## Question: How do electrons enter the chemical diffusion coefficient of an insertion electrode?

I want to describe lithium diffusion in Li$_x$TiS$_2$ starting from linear transport equations for Li$^+$ ions and electrons, including a cross coefficient $L_{ie}$. Three things confuse me.

1. Both species feel the electric field, yet Fick's law $J=-D\,\partial c/\partial z$ contains no field. Where does the field go?
2. The combination $L_{ii}L_{ee}-L_{ie}^2$ appears in $D$. Does its minus sign mean that coupling between ions and electrons, for instance through bound ion–polaron pairs, slows diffusion down?
3. How does this reduce to a "jump diffusion coefficient times thermodynamic factor" when the electrons are metallic, and how do I get that factor from the voltage curve $V(x)$?

A derivation with every step, and one worked number, would help.

---

## Answer

In brief: zero net current eliminates the field, positive coupling by pairs raises $D$ at fixed $L_{ii}$, $L_{ee}$ and $d\mu_{Li}/dc$, and fast electrons leave $D=D_J\Theta$, with $\Theta$ given by the slope of $V(x)$.

### 1. Premises and conventions

- Transport is one-dimensional along $z$, isothermal, and measured relative to the host lattice. The host is stress-free and has constant volume.
- There is one lithium site per TiS$_2$ formula unit. With $c_s$ sites per volume, the lithium concentration is $c=c_s x$.
- $J_i$ and $J_e$ are particle fluxes of Li$^+$ (charge $+e$) and electrons (charge $-e$), with $e>0$. All chemical potentials are energies per particle, and $k$ is Boltzmann's constant.
- The electrochemical potentials $\tilde\mu_i$ and $\tilde\mu_e$ contain $+e\phi$ and $-e\phi$, where $\phi$ is the electric potential.
- Local equilibrium and local charge neutrality hold. Inserting a lithium atom means inserting an ion and an electron, so

$$\mu_{Li}=\tilde\mu_i+\tilde\mu_e ,$$

and $\phi$ cancels in the sum. At fixed temperature and pressure, $\mu_{Li}$ depends on $c$ alone.

The linear transport equations are

$$J_i=-L_{ii}\,\partial_z\tilde\mu_i-L_{ie}\,\partial_z\tilde\mu_e,\qquad
J_e=-L_{ie}\,\partial_z\tilde\mu_i-L_{ee}\,\partial_z\tilde\mu_e .$$

The same $L_{ie}$ stands in both lines by Onsager's reciprocity theorem, with no magnetic field present. I take the coefficient matrix to be positive definite, so that any nonzero driving force produces entropy.

### 2. Zero net current eliminates the field

The charge current density is $e(J_i-J_e)$. Setting it to zero gives $J_i=J_e\equiv J$, hence

$$(L_{ii}-L_{ie})\,\partial_z\tilde\mu_i=(L_{ee}-L_{ie})\,\partial_z\tilde\mu_e .$$

The two gradients also add up to $\partial_z\mu_{Li}$. Define

$$S=L_{ii}+L_{ee}-2L_{ie}.$$

Solving the two linear equations yields

$$\partial_z\tilde\mu_i=\frac{L_{ee}-L_{ie}}{S}\,\partial_z\mu_{Li},\qquad
\partial_z\tilde\mu_e=\frac{L_{ii}-L_{ie}}{S}\,\partial_z\mu_{Li}.$$

The division is allowed: $S$ is the quadratic form of the coefficient matrix for the vector $(1,-1)$, so $S>0$.

It also has a direct meaning. At uniform composition the gradients are $\partial_z\tilde\mu_i=e\,\partial_z\phi$ and $\partial_z\tilde\mu_e=-e\,\partial_z\phi$. The current density is then $-e^2S\,\partial_z\phi$, so $e^2S$ is the total conductivity.

Insert the gradients into the equation for $J_i$:

$$J=-\frac{L_{ii}(L_{ee}-L_{ie})+L_{ie}(L_{ii}-L_{ie})}{S}\,\partial_z\mu_{Li}.$$

The terms $\mp L_{ii}L_{ie}$ cancel, leaving

$$J=-L_{\rm eff}\,\partial_z\mu_{Li},\qquad
L_{\rm eff}=\frac{L_{ii}L_{ee}-L_{ie}^2}{L_{ii}+L_{ee}-2L_{ie}} .$$

Finally $\partial_z\mu_{Li}=(d\mu_{Li}/dc)\,\partial_z c$. Comparison with $J=-D\,\partial_z c$ gives

$$\boxed{D=\frac{L_{ii}L_{ee}-L_{ie}^2}{L_{ii}+L_{ee}-2L_{ie}}\;\frac{d\mu_{Li}}{dc}}$$

This settles your first point. The field is still there, but the condition $J_i=J_e$ fixes it in terms of the composition gradient.

### 3. What bound ion–polaron pairs do

Suppose some electrons are polarons that bind to ions and travel with them as neutral pairs. Let the pairs be in binding equilibrium with the free species. Then the pair's chemical potential is

$$\mu_p=\tilde\mu_i+\tilde\mu_e=\mu_{Li}.$$

Let free ions, free electrons and pairs move independently, with coefficients $L_i$, $L_e$ and $L_p$. Each pair carries one ion and one electron, so the total fluxes are

$$J_i=-L_i\,\partial_z\tilde\mu_i-L_p\,\partial_z(\tilde\mu_i+\tilde\mu_e),\qquad
J_e=-L_e\,\partial_z\tilde\mu_e-L_p\,\partial_z(\tilde\mu_i+\tilde\mu_e).$$

Reading off the coefficients,

$$L_{ii}=L_i+L_p,\qquad L_{ee}=L_e+L_p,\qquad L_{ie}=L_p .$$

The numerator of $L_{\rm eff}$ becomes

$$(L_i+L_p)(L_e+L_p)-L_p^2=L_iL_e+L_p(L_i+L_e),$$

and the denominator becomes $L_i+L_e$. Therefore

$$\boxed{D=\left[L_p+\frac{L_iL_e}{L_i+L_e}\right]\frac{d\mu_{Li}}{dc}}$$

Here $c$ counts all lithium, free and bound. The free carriers act like two resistors in series, because both must move to preserve neutrality. The pairs form a parallel path that needs no separate compensation.

Now your second point. Differentiating $L_{\rm eff}$ at fixed $L_{ii}$ and $L_{ee}$ gives

$$\frac{\partial L_{\rm eff}}{\partial L_{ie}}=\frac{2(L_{ii}-L_{ie})(L_{ee}-L_{ie})}{S^2}.$$

In the pair model this equals $2L_iL_e/(L_i+L_e)^2$, which is positive. The coupling lowers the numerator, but it lowers the denominator too, and the net effect is a larger $L_{\rm eff}$. At fixed $L_{ii}$, $L_{ee}$ and $d\mu_{Li}/dc$, $D$ therefore rises.

### 4. Fast electrons

The coefficient can be rewritten as

$$L_{\rm eff}=L_{ii}-\frac{(L_{ii}-L_{ie})^2}{L_{ii}+L_{ee}-2L_{ie}} .$$

To verify this, put the right side over the common denominator: the terms $L_{ii}^2$ and $2L_{ii}L_{ie}$ cancel, and $L_{ii}L_{ee}-L_{ie}^2$ remains.

If $L_{ee}\to\infty$ while $L_{ii}$ and $L_{ie}$ stay fixed, the subtracted term vanishes and $L_{\rm eff}\to L_{ii}$. From section 2, $\partial_z\tilde\mu_e\to0$ and $\partial_z\tilde\mu_i\to\partial_z\mu_{Li}$. The electrons keep their electrochemical potential flat, and the whole driving force acts on the ions.

Define the jump diffusion coefficient $D_J$ and the thermodynamic factor $\Theta$ by

$$L_{ii}=\frac{D_J\,c}{kT},\qquad \Theta=\frac{c}{kT}\frac{d\mu_{Li}}{dc}=\frac{x}{kT}\frac{d\mu_{Li}}{dx}.$$

The last equality uses $c=c_sx$ with constant $c_s$. Multiplying gives

$$D=L_{ii}\frac{d\mu_{Li}}{dc}=D_J\,\Theta .$$

### 5. The thermodynamic factor from the voltage curve

Let $V$ be the open-circuit voltage of the insertion electrode against lithium metal, measured between leads of the same metal. Li$^+$ is equilibrated through the electrolyte, so $\tilde\mu_i$ is equal in both electrodes. The voltage measures the difference in $\tilde\mu_e$:

$$-eV=\tilde\mu_e(\text{insertion})-\tilde\mu_e(\text{metal})=\mu_{Li}(x)-\mu_{Li}^{\rm metal}.$$

The second equality follows by adding the equal $\tilde\mu_i$ on both sides. Since $\mu_{Li}^{\rm metal}$ does not depend on $x$, $d\mu_{Li}/dx=-e\,dV/dx$ and

$$\boxed{\Theta=-\frac{e\,x}{kT}\frac{dV}{dx}}$$

### 6. A regular solution with metallic electrons

To obtain $D(x)$ explicitly, we need a model for $\mu_{Li}$ and one for $D_J$.

**Thermodynamics.** Assume that:

- the ions are randomly distributed over the sites and interact through a mean-field energy $ux^2/2$ per formula unit;
- the inserted electrons are metallic and fill a band from its lower filling edge $E_0$, with constant density of states $\nu$ per formula unit (both spins);
- the electrons' thermal entropy is omitted.

Filling $x$ electrons raises the Fermi level by $x/\nu$ and costs $E_0x+x^2/(2\nu)$. Collect all linear energies in $\varepsilon_0x$. The Gibbs energy per formula unit, relative to the empty host, is

$$g=\varepsilon_0x+\tfrac12\left(u+\tfrac1\nu\right)x^2+kT\left[x\ln x+(1-x)\ln(1-x)\right].$$

With

$$W=-\tfrac12\left(u+\tfrac1\nu\right),\qquad \mu_0=\varepsilon_0-W,$$

the first two terms become $\mu_0x+Wx(1-x)$, which is the regular-solution form. Differentiation at a fixed amount of host gives

$$\mu_{Li}=\frac{dg}{dx}=\mu_0+W(1-2x)+kT\ln\frac{x}{1-x}.$$

A second derivative gives

$$\frac{d\mu_{Li}}{dx}=\frac{kT}{x(1-x)}-2W,\qquad
\Theta=\frac{1}{1-x}-\frac{2Wx}{kT}.$$

In this convention, repulsion between ions ($u>0$) and band filling both make $W$ more negative.

**Kinetics.** Consider two neighbouring sites, 1 and 2, in adjacent lattice planes a distance $d$ apart. Let their mean-field ion energies, including $e\phi$, be $\varepsilon_1$ and $\varepsilon_2$. The random distribution implies

$$\tilde\mu_i=\varepsilon+kT\ln\frac{x}{1-x}\quad\text{at each site.}$$

An ion can jump only into an empty site. Let the rates for $1\to2$ and $2\to1$ be $\Gamma e^{\pm(\varepsilon_1-\varepsilon_2)/2kT}$, with $\Gamma$ independent of $x$. These rates satisfy detailed balance. With uncorrelated occupations the net rate is

$$r=\Gamma\left[x_1(1-x_2)e^{(\varepsilon_1-\varepsilon_2)/2kT}-x_2(1-x_1)e^{-(\varepsilon_1-\varepsilon_2)/2kT}\right].$$

Substituting $x_n=(1-x_n)e^{(\tilde\mu_n-\varepsilon_n)/kT}$, where $\tilde\mu_n$ is $\tilde\mu_i$ at site $n$,

$$r=\Gamma(1-x_1)(1-x_2)\,e^{-(\varepsilon_1+\varepsilon_2)/2kT}\left[e^{\tilde\mu_1/kT}-e^{\tilde\mu_2/kT}\right].$$

The bracket is already of first order in the gradient, so its prefactor may be evaluated at the common mean values:

$$r=\Gamma(1-x)^2e^{(\tilde\mu_i-\varepsilon)/kT}\,\frac{\tilde\mu_1-\tilde\mu_2}{kT}
=-\Gamma x(1-x)\frac{d}{kT}\,\partial_z\tilde\mu_i .$$

A plane contains $c_sd$ sites per area. Let each site have $m$ neighbours in the next plane, and let jumps along $z$ connect adjacent planes only. Then

$$J_i=-\frac{D_0\,c_s\,x(1-x)}{kT}\,\partial_z\tilde\mu_i,\qquad D_0=m\Gamma d^2 .$$

In this model the ion flux does not respond to $\partial_z\tilde\mu_e$, so $L_{ie}=0$. Comparison with $L_{ii}=D_Jc_sx/kT$ gives $D_J=D_0(1-x)$: the factor $1-x$ is the probability that the target site is empty.

**Result.** Multiplying $D_J$ by $\Theta$,

$$\boxed{D=D_0(1-x)\left[\frac1{1-x}-\frac{2Wx}{kT}\right]=D_0\left[1-\frac{2W\,x(1-x)}{kT}\right]}$$

For $W=0$ the blocking factor $1-x$ cancels against the entropy part of $\Theta$, and $D=D_0$ at every composition. For $W<0$, $D$ exceeds $D_0$ for $0<x<1$ and peaks at $x=1/2$, where $x(1-x)$ is largest. Since that maximum is $1/4$, $D$ stays positive at all compositions if $W<2kT$.

### 7. Worked number for Li$_x$TiS$_2$

Take $T=$ 300 K and $x=$ 0.4. The following are assumed parameters of a model Li$_x$TiS$_2$ with metallic electrons, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| interaction parameter $W$ | −60 meV |
| $D_0$ | 10⁻⁸ cm²/s |
| site density $c_s$ | 1.7 × 10²² cm⁻³ |
| electronic conductivity $e^2L_{ee}$ | 1000 S/cm |
| cross coefficient $L_{ie}$ | 0 |

**Thermodynamic factor.** With $kT=$ 25.9 meV,

$\Theta=1/(1-x)-2Wx/kT=$ 3.52.

The corresponding slope of the voltage curve is $dV/dx=-kT\,\Theta/(ex)=$ −0.228 V per unit $x$.

**Jump diffusion coefficient.** $D_J=D_0(1-x)=$ 6.00 × 10⁻⁹ cm²/s.

**Chemical diffusion coefficient.** In the fast-electron limit,

$D=D_J\Theta=$ 2.11 × 10⁻⁸ cm²/s,

which is 2.11 times $D_0$.

The ratio $D/D_0$ in the fast-electron limit is plotted against $x$ at $T=$ 300 K for $W=$ −60 meV, the value used here, and for comparison for $W=0$ and $W=$ 30 meV. Negative $W$ raises the ratio to a maximum at $x=1/2$, positive $W$ lowers it to a minimum there, and for $W=0$ it stays at 1. All three curves meet at $D=D_0$ in the empty and the full host.

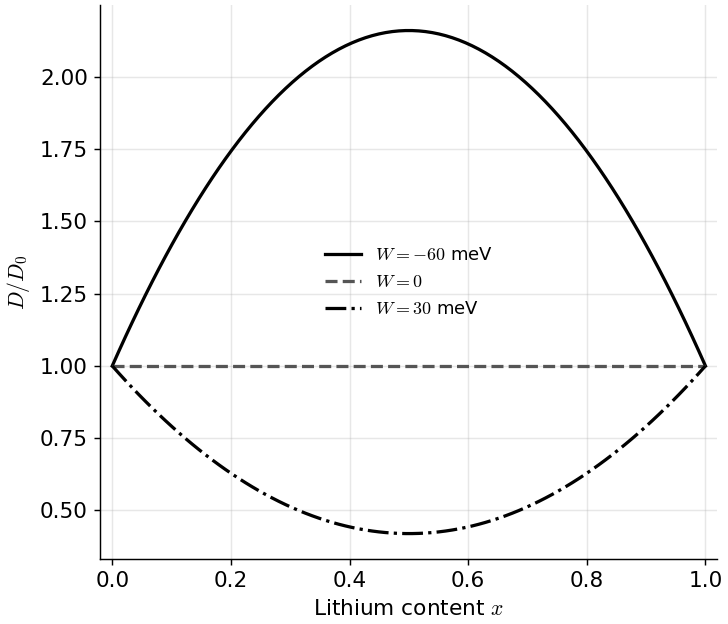

**Check of the fast-electron limit.** For $L_{ie}=0$, section 4 gives $L_{\rm eff}=L_{ii}-L_{ii}^2/(L_{ii}+L_{ee})$. The finite electronic conductivity therefore lowers $D$ by the fraction

$L_{ii}/(L_{ii}+L_{ee})=$ 2.5 × 10⁻⁷.

With these parameters the ions set the rate, and the negative $W$ makes the chemical diffusion coefficient larger than $D_0$.